\textbf{Finding the vacancy diffusivity and the Sb--vacancy binding energy from slowed-down vacancy diffusion in Si}

\textbf{Question.} I have an exercise on vacancies diffusing in Sb-doped Si at 900 $^\circ$C. Vacancies are released in a thin layer, and the broadening of their profile gives an effective diffusivity $D_i$ for each uniform Sb concentration $C_i$. The readings were made up for the exercise and rounded as data are:

\begin{center}
\begin{tabular}{ccc}
$i$ & $C_i$ (cm$^{-3}$) & $D_i$ (cm$^2$/s)\\
\hline
1 & 2 × 10¹⁶ & 2.24 × 10⁻⁹\\
2 & 10¹⁷ & 1.44 × 10⁻⁹\\
3 & 3 × 10¹⁷ & 8.17 × 10⁻¹⁰\\
4 & 10¹⁸ & 3.09 × 10⁻¹⁰
\end{tabular}
\end{center}

Each $\ln D_i$ has an independent standard error $s=$ 0.03, rounding included. The $C_i$ count as exact. All four runs share one temperature, known with a standard error of 5 K. The total vacancy concentration never exceeds 10¹⁴ cm$^{-3}$.

I am told to treat each Sb atom as a fixed trap with an assumed $g=$ 4 equivalent bound positions, and to use an assumed site density $N_s=$ 5 × 10²² cm$^{-3}$. How do I get the diffusivity $D$ of a free vacancy and the binding energy $E_b$, and how do the data errors carry through?

\textbf{Answer.} The readings determine two numbers: $D$ and a trapping constant $K$. The binding energy then follows from $K$, once $g$ and $N_s$ are fixed.

\textbf{1. The model}

Take the energy of a free vacancy as zero and that of a bound one as $-E_b$, with $E_b>0$. The premises are:
\begin{itemize}
\item traps are immobile, uniformly distributed and independent, and each holds at most one vacancy;
\item free and bound vacancies are in local equilibrium, and their total number is conserved;
\item $D$ and $E_b$ are the same in all four runs, and binding changes no vibrational entropy.
\end{itemize}

Let $z$ be the statistical weight of a vacancy on a free site, relative to the empty site. A trap has weight 1 when empty and $g z e^{E_b/k_BT}$ when occupied. The bound and free concentrations are therefore
\begin{equation}
c_t=C_t\,\frac{g z e^{E_b/k_BT}}{1+g z e^{E_b/k_BT}},\qquad
c_f=N_s\,\frac{z}{1+z}.
\end{equation}
For mostly empty traps and mostly vacancy-free sites, both denominators tend to 1, and
\begin{equation}
c_t=K C_t\,c_f,\qquad K=\frac{g}{N_s}\,e^{E_b/k_BT}.
\end{equation}
Only free vacancies carry flux, so conservation of $c=c_f+c_t=(1+KC_t)c_f$ gives
\begin{equation}
\frac{\partial c}{\partial t}=D\nabla^2c_f=\frac{D}{1+KC_t}\nabla^2c .
\end{equation}
Hence
\begin{equation}
D_{\mathrm{eff}}=\frac{D}{1+KC_t}
=\frac{D}{1+(gC_t/N_s)\,e^{E_b/k_BT}} .
\end{equation}

\textbf{2. Fitting $K$ and $D$}

Choose any unit of diffusivity $D_0$ and form
\begin{equation}
h_i(K)=\ln\frac{D_i}{D_0}+\ln(1+KC_i).
\end{equation}
With error-free data and the right $K$, all $h_i$ equal $\ln(D/D_0)$. Since the errors of $\ln D_i$ are equal, least squares means minimising $S(K)=\sum_i(h_i-\bar h)^2$, where a bar denotes the mean over the $n=4$ readings. The derivative of $h_i$ is
\begin{equation}
\frac{\partial h_i}{\partial\ln K}=\varphi_i=\frac{KC_i}{1+KC_i},
\end{equation}
which is the fraction of vacancies that are trapped in run $i$. Because $\sum_i(h_i-\bar h)=0$, the condition for a minimum becomes
\begin{equation}
G(K)=\frac12\frac{dS}{d\ln K}=\sum_i(h_i-\bar h)\,\varphi_i=0 .
\end{equation}
For these data $G$ is negative at $K=$ 5 × 10⁻¹⁸ cm$^3$ and positive at 1 × 10⁻¹⁷ cm$^3$, so a minimum lies between them. Solving $G=0$ in this interval gives

\begin{center}
$K=$ 7.18 × 10⁻¹⁸ cm$^3$, \quad $D=D_0e^{\bar h}=$ 2.53 × 10⁻⁹ cm$^2$/s.
\end{center}

The trapped fractions and the residuals are:

\begin{center}
\begin{tabular}{ccc}
$i$ & $\varphi_i$ & $h_i-\bar h$\\
\hline
1 & 0.126 & 0.011\\
2 & 0.418 & -0.024\\
3 & 0.683 & 0.016\\
4 & 0.878 & -0.003
\end{tabular}
\end{center}

Every residual is smaller in magnitude than $s$.

The effective diffusivity $D_{\mathrm{eff}}$ at 900 $^\circ$C is plotted against the Sb concentration, with $K$ and $D$ fixed at their fitted values, together with the four readings. The curve levels off at $D$ for weak trapping and falls as $1/C_t$ for strong trapping. The readings lie on both sides of $C_t=1/K=$ 1.39 × 10¹⁷ cm$^{-3}$, where half of the vacancies are trapped and $D_{\mathrm{eff}}=D/2$.

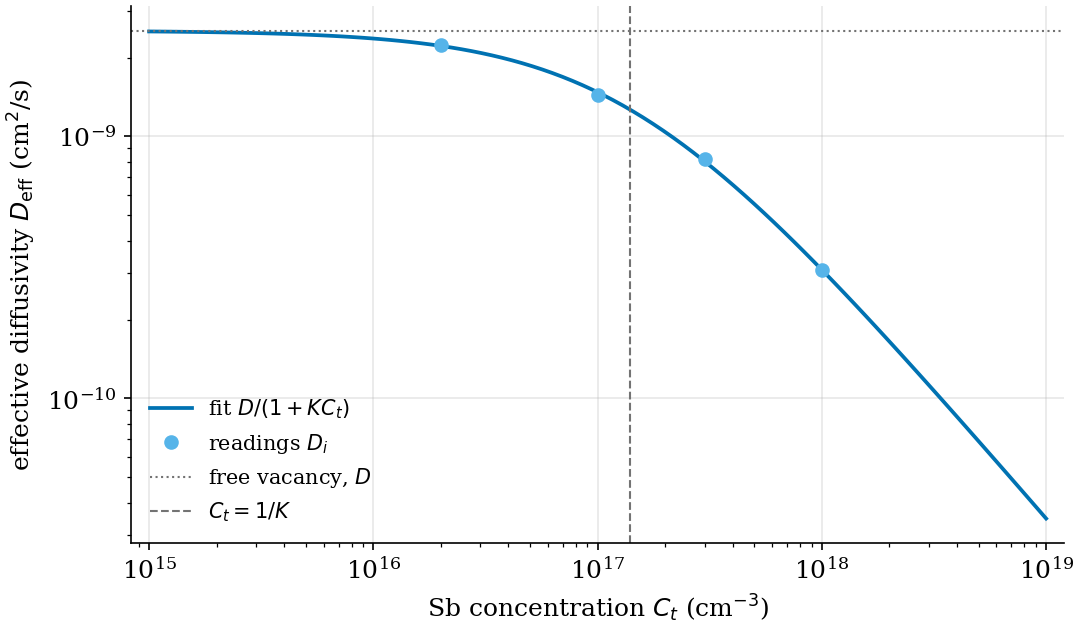

\textbf{3. The binding energy}

Inverting the definition of $K$,
\begin{equation}
E_b=k_BT\,\ln\frac{KN_s}{g},
\end{equation}
which, with $T=$ 900 K $+$ 273.15 K, gives $E_b=$ 1.153 eV. This is a parameter of the model with the assumed $g$ and $N_s$, inferred from made-up readings, and not a measured property of Si.

Now check the two dilute limits. The trap occupancy is $c_t/C_t=Kc_f$, which is at most $K$ times the total vacancy concentration, or 7.2 × 10⁻⁴. The traps are indeed mostly empty. The Sb atoms and their bound positions take up at most a fraction $(1+g)C_4/N_s=$ 1.0 × 10⁻⁴ of the sites, so using the same $N_s$ in all runs is consistent.

\textbf{4. How the errors carry through}

Start from data exactly on the model curve, where $h_i-\bar h=0$, and shift $\ln D_i$ by a small $\varepsilon_i$. The fitted $K$ moves so that $G$ stays zero. To first order,
\begin{equation}
\sum_i\left[\varepsilon_i-\bar\varepsilon+(\varphi_i-\bar\varphi)\,\delta\ln K\right]\varphi_i=0,
\end{equation}
and therefore
\begin{equation}
\delta\ln K=-\frac{\sum_i(\varphi_i-\bar\varphi)\,\varepsilon_i}{\Phi},
\qquad \Phi=\sum_i(\varphi_i-\bar\varphi)^2 .
\end{equation}
For independent errors of variance $s^2$ the standard error is
\begin{equation}
\sigma_{\ln K}=\frac{s}{\sqrt{\Phi}} .
\end{equation}
The fitted diffusivity shifts by $\delta\ln D=\bar\varepsilon+\bar\varphi\,\delta\ln K$. The two terms are uncorrelated because $\sum_i(\varphi_i-\bar\varphi)=0$, so
\begin{equation}
\sigma_{\ln D}=s\sqrt{\frac1n+\frac{\bar\varphi^{\,2}}{\Phi}} .
\end{equation}
Evaluated at the fitted $K$, these are relative errors of 5.3\% in $K$ and 3.2\% in $D$.

For the binding energy, the logarithm turns a relative error of $K$ into an energy error of $k_BT$ times that amount. A temperature error multiplies the whole of $E_b$. With independent errors,
\begin{equation}
\sigma_{E}^2=\left(k_BT\,\sigma_{\ln K}\right)^2+\left(E_b\,\frac{\sigma_T}{T}\right)^2 .
\end{equation}
The first contribution is 5.4 meV, the second 4.9 meV, and together they give 7.3 meV.

\textbf{5. What the data can and cannot tell you}

\emph{The spread of the trapped fractions sets the precision.} Since $0\le\varphi_i\le1$, we have $\varphi_i^2\le\varphi_i$, and
\begin{equation}
\Phi=\sum_i\varphi_i^2-n\bar\varphi^{\,2}\le n\bar\varphi(1-\bar\varphi)\le\frac n4 .
\end{equation}
So $\sigma_{\ln K}\ge 2s/\sqrt n$ for any choice of Sb concentrations. For four readings at this temperature, the diffusivity errors alone leave at least 3.0 meV in $E_b$. To approach the bound, put half the runs at $KC_t\ll1$ and half at $KC_t\gg1$.

\emph{One temperature cannot separate $g$ from $E_b$.} The readings fix the product $g\,e^{E_b/k_BT}/N_s$. Doubling $g$ at fixed $K$ lowers the inferred $E_b$ by $k_BT\ln2=$ 70 meV, more than the combined data error above. If $g$, $N_s$ and $E_b$ do not depend on temperature, a second series removes this ambiguity:
\begin{equation}
E_b=k_B\,\frac{\ln K(T_1)-\ln K(T_2)}{1/T_1-1/T_2} .
\end{equation}

\textbf{Result:} $D=$ 2.53 × 10⁻⁹ cm$^2$/s with a relative standard error of 3.2\%, and $E_b=$ 1.153 eV with a standard error of 0.007 eV, for the assumed $g$ and $N_s$.